THE LUTTINGER–TISZA BOUND AND THE SINGLE-Q SPIRAL
A self-study guide with the square-lattice J₁–J₂ model

1. The question

A model oxide layer carries classical spins on a square lattice. Nearest neighbours prefer to be antiparallel, and so do diagonal neighbours. Both wishes cannot be met at once: if two spins are each antiparallel to a common neighbour, they are parallel to each other. Which arrangement has the lowest energy?

The tool is developed for a general lattice first. It has N_c cells, periodic boundary conditions and n sites per cell, so N = nN_c spins in all. A site is labelled by its cell vector R and its sublattice a. Each spin is a real three-component vector of fixed length S. The energy is

E = −Σ_i Σ_j J_ij S_i·S_j. (1)

The double sum runs over ordered pairs. Each bond therefore appears twice and contributes −2J_ij S_i·S_j, and a positive J_ij favours parallel spins. The couplings are real, symmetric (J_ij = J_ji), isotropic in spin space and unchanged by lattice translations.

Let J_ab(d) couple site (R, a) to site (R + d, b). Define the n × n matrix

J_ab(q) = Σ_d J_ab(d) exp(iq·d). (2)

Symmetry of the couplings gives J_ab(d) = J_ba(−d), so this matrix is Hermitian and its eigenvalues are real. Call λ_max the largest eigenvalue found over all wavevectors q allowed by the periodic boundary conditions.

The result has two parts.

Bound: every fixed-length configuration obeys E ≥ −N S² λ_max.

Spiral theorem: on a Bravais lattice (n = 1), let Q be an allowed wavevector with J(Q) = λ_max, and let u and v be orthogonal unit vectors. Then

S_R = S (u cos Q·R + v sin Q·R) (3)

has E = −N S² λ_max and is a classical ground state.

Stop and predict. The N conditions |S_i| = S are awkward. Suppose they are replaced by the single condition

Σ_i |S_i|² = N S². (4)

Does the minimum energy go up or down?

It cannot go up. Every fixed-length configuration satisfies (4), so the search now covers a larger set. A lower bound on the relaxed problem is a lower bound on the original one. Both derivations start from this observation and then part ways.

2. First derivation: resolve the spins into plane waves

Step 1. Write the spins as

S_{R,a} = N_c^(−1/2) Σ_q S_{q,a} exp(iq·R). (5)

Stop and predict. Translation invariance makes J_ab(d) independent of R. Which products of amplitudes survive in the energy?

Since the spins are real, S_{R,a} may be replaced by its complex conjugate. The sum over R then gives

Σ_R S_{R,a}·S_{R+d,b} = Σ_q S*_{q,a}·S_{q,b} exp(iq·d).

Different wavevectors have dropped out. Multiplying by −J_ab(d) and summing over d, a and b gives

E = −Σ_q Σ_ab J_ab(q) S*_{q,a}·S_{q,b}. (6)

Step 2. The same orthogonality turns (4) into

Σ_q Σ_a |S_{q,a}|² = N S². (7)

Step 3. At each q, expand the amplitudes in orthonormal eigenvectors of J_ab(q), with eigenvalues λ_ν(q) and vector coefficients c_ν(q). Then

E = −Σ_q Σ_ν λ_ν(q) |c_ν(q)|², with Σ_q Σ_ν |c_ν(q)|² = N S². (8)

Stop and predict. You have a fixed total weight N S² to distribute. Where should it go?

It should go to the largest eigenvalue. Adding λ_max N S² to the energy makes this precise:

E + λ_max N S² = Σ_q Σ_ν [λ_max − λ_ν(q)] |c_ν(q)|² ≥ 0. (9)

No term on the right is negative, which proves the bound.

Step 4. Equation (9) also says when equality holds: all the weight must sit in modes with eigenvalue λ_max. On a Bravais lattice there is one mode per wavevector, with eigenvalue J(q). Because J(d) = J(−d), the function obeys J(q) = J(−q).

Stop and predict. A single real cosine wave along u has the right wavevectors. What can go wrong with it, and how does the second vector v repair it?

The cosine wave has length S |cos Q·R|, which can vary from site to site. In the spiral (3), the squared length is S²(cos² Q·R + sin² Q·R) = S² everywhere.

Now read off its amplitudes. If 2Q is not a reciprocal-lattice vector, then Q and −Q are distinct and

S_Q = √N S (u − iv)/2, S_{−Q} = √N S (u + iv)/2.

Each carries the weight N S²/2, and both have the eigenvalue J(Q) = λ_max. If 2Q is a reciprocal-lattice vector, sin Q·R vanishes at every site, and the one amplitude √N S u carries the whole weight N S². In both cases E = −N S² λ_max. The bound forbids anything lower, so the spiral is a ground state.

3. Second derivation: follow the molecular field

This route sets the Fourier expansion aside. It asks what the molecular field must look like at the relaxed minimum.

Step 1. Condition (4) describes a sphere in a space of 3N dimensions. The sphere is closed and bounded and E is continuous, so a minimum E_min exists. Introduce one Lagrange multiplier μ and make

E + μ (Σ_i |S_i|² − N S²)

stationary.

Stop and predict. There is one multiplier for the whole lattice. What does this say about the field at different sites?

Differentiating with respect to S_i gives −2 Σ_j J_ij S_j + 2μ S_i = 0. With the molecular field h_i = Σ_j J_ij S_j this reads

h_i = μ S_i at every site. (10)

The field is proportional to the local spin, with the same factor everywhere. Taking the dot product with S_i and summing over sites gives

E_min = −μ N S². (11)

Step 2. It remains to limit μ. Let V be the space of complex functions ψ on the sites that satisfy Σ_j J_ij ψ_j = μ ψ_i. It contains more than zero, because by (10) each Cartesian component of the minimising spins belongs to it, and at least one component is nonzero.

Stop and predict. Shift a member of V by a lattice vector. Is it still in V?

It is, because the couplings are unchanged by the shift. The lattice translations thus act within V. They are unitary and commute with one another, so they share an eigenvector in this finite-dimensional space. Their eigenvalues have modulus one and multiply when translations are combined. The shared eigenvector therefore has the form

ψ_{R,a} = φ_a exp(iQ′·R), (12)

with an allowed wavevector Q′. Inserting (12) into the defining equation of V gives

Σ_b J_ab(Q′) φ_b = μ φ_a. (13)

So μ is an eigenvalue of one of the matrices (2), and μ ≤ λ_max. With (11), every fixed-length configuration has E ≥ E_min ≥ −N S² λ_max. This is the bound again.

Step 3. For the spiral theorem, compute the field of (3) on a Bravais lattice directly. The angle-addition formulas give

S_{R+d} = cos(Q·d) S_R + sin(Q·d) S (−u sin Q·R + v cos Q·R).

Stop and predict. The second term points sideways to the spin. What happens to it when the fields of all neighbours are added?

It cancels. The neighbours at d and −d have equal couplings, while sin(Q·d) changes sign. What remains is

h_R = Σ_d J(d) S_{R+d} = J(Q) S_R. (14)

Hence E = −Σ_R S_R·h_R = −N S² J(Q). Choosing Q with J(Q) = λ_max reaches the bound, and the spiral is a ground state.

4. What each route assumes

Both routes assume an energy bilinear in the spins, isotropic and symmetric couplings, translation invariance, periodic boundaries and classical spins of one common length.

The first route further uses the completeness of the plane waves on the finite lattice and the orthonormal eigenvectors of a Hermitian matrix. In return, (9) gives the energy excess of any configuration and identifies every state that reaches the bound.

The second route uses the existence of a minimum on a closed bounded set, the Lagrange condition, and a shared eigenvector of commuting unitary translations. It needs neither (6) nor (7). In return it supplies a local test: a state that reaches the bound minimises the relaxed problem, so it must satisfy (10) with one common factor.

The spiral theorem needs one more premise, the Bravais lattice. To see why, consider cells that each hold three spins in a row, with J_12 = J_23 = J > 0 and no other coupling.

Stop and predict. Three parallel spins satisfy both bonds. Do they reach the bound?

The matrix J_ab has the largest eigenvalue √2 J at every q, so the bound per cell is −3√2 J S², or −4.24 J S². The two bonds of fixed-length spins give at best −4 J S², which is higher. The local test shows the reason: the field has strength JS at the end spins and 2JS at the middle one, so no common factor exists.

5. Back to the square lattice

Use the lattice spacing as the unit of length, let R = (X, Y) with integers X and Y, and take an even number of sites along each side so that components equal to π are allowed. Let a nearest-neighbour bond have the energy J₁ S_i·S_j and a diagonal bond J₂ S_i·S_j, with J₁ > 0 and J₂ > 0. In convention (1) the matrix elements are then −J₁/2 and −J₂/2. Summing over four neighbours of each kind gives

J(q) = −J₁ (cos q_x + cos q_y) − 2J₂ cos q_x cos q_y. (15)

Stop and predict. With a = cos q_x and b = cos q_y, expression (15) is linear in a and linear in b. Where on the square −1 ≤ a, b ≤ 1 can its maximum lie?

A function linear in each variable is a weighted average of its four corner values, so no interior point can exceed the best corner. The corners are:

q = (0, 0), parallel spins: J(q) = −2J₁ − 2J₂
q = (π, π), Néel order: J(q) = 2J₁ − 2J₂
q = (π, 0) or (0, π), stripes: J(q) = 2J₂

Parallel spins lose to Néel order because J₁ > 0. Néel order is a ground state for J₂ ≤ J₁/2, and stripes are ground states for J₂ ≥ J₁/2. At all these corners 2Q is a reciprocal-lattice vector, so the spiral (3) has become collinear.

For numbers, take the assumed values J₁ = 2 meV, J₂ = 1.6 meV and S = 0.5. Then J₂ > J₁/2 and λ_max = 2J₂ = 3.20 meV. The energy per spin is

stripes: −0.800 meV
Néel order: −0.200 meV
parallel spins: 1.80 meV

The first value equals −S² λ_max, so no arrangement of the model's classical spins lies below it.

Néel order and stripes are compared here by their energy per spin as J₂ varies, with J₁ = 2 meV and S = 0.5 held fixed. The Néel energy rises with J₂ while the stripe energy falls. The lines cross at J₂ = J₁/2, where the ground state changes from Néel order to stripes.

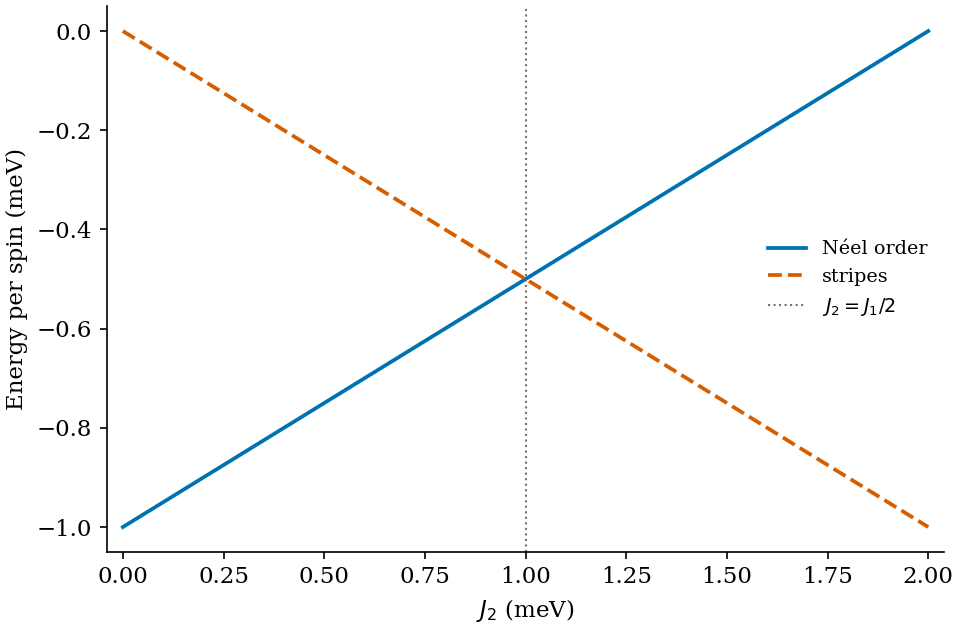

Stop and predict. At J₂ = J₁/2 stripes and Néel order tie. Are they joined by other spirals?

At this ratio (15) becomes

J(q) = J₁ [1 − (1 + cos q_x)(1 + cos q_y)]. (16)

Its maximum J₁ is reached whenever q_x = π or q_y = π. Every allowed Q = (π, k) therefore gives a ground state

S_R = S (−1)^X (u cos kY + v sin kY),

which is non-collinear unless k is 0 or π. Check it by counting bonds. Each site owns one bond along x, one along y and two diagonals. They contribute −J₁S², J₁S² cos k and −2J₂S² cos k. With J₂ = J₁/2 the last two cancel, leaving −J₁S² per spin for every k.

6. A last prediction

For J₂ > J₁/2, mix the two stripe wavevectors with an angle θ:

S_R = S [u cos θ (−1)^X + v sin θ (−1)^Y].

Is this still a ground state, although it is not a single-Q state for general θ?

Its squared length is S²(cos² θ + sin² θ) = S², so it is permitted. All its weight lies at (π, 0) and (0, π), where J(q) = λ_max, so by (9) its energy is −2J₂ N S² for every θ. The spiral theorem thus supplies a ground state, and in this case there are further ones beside it.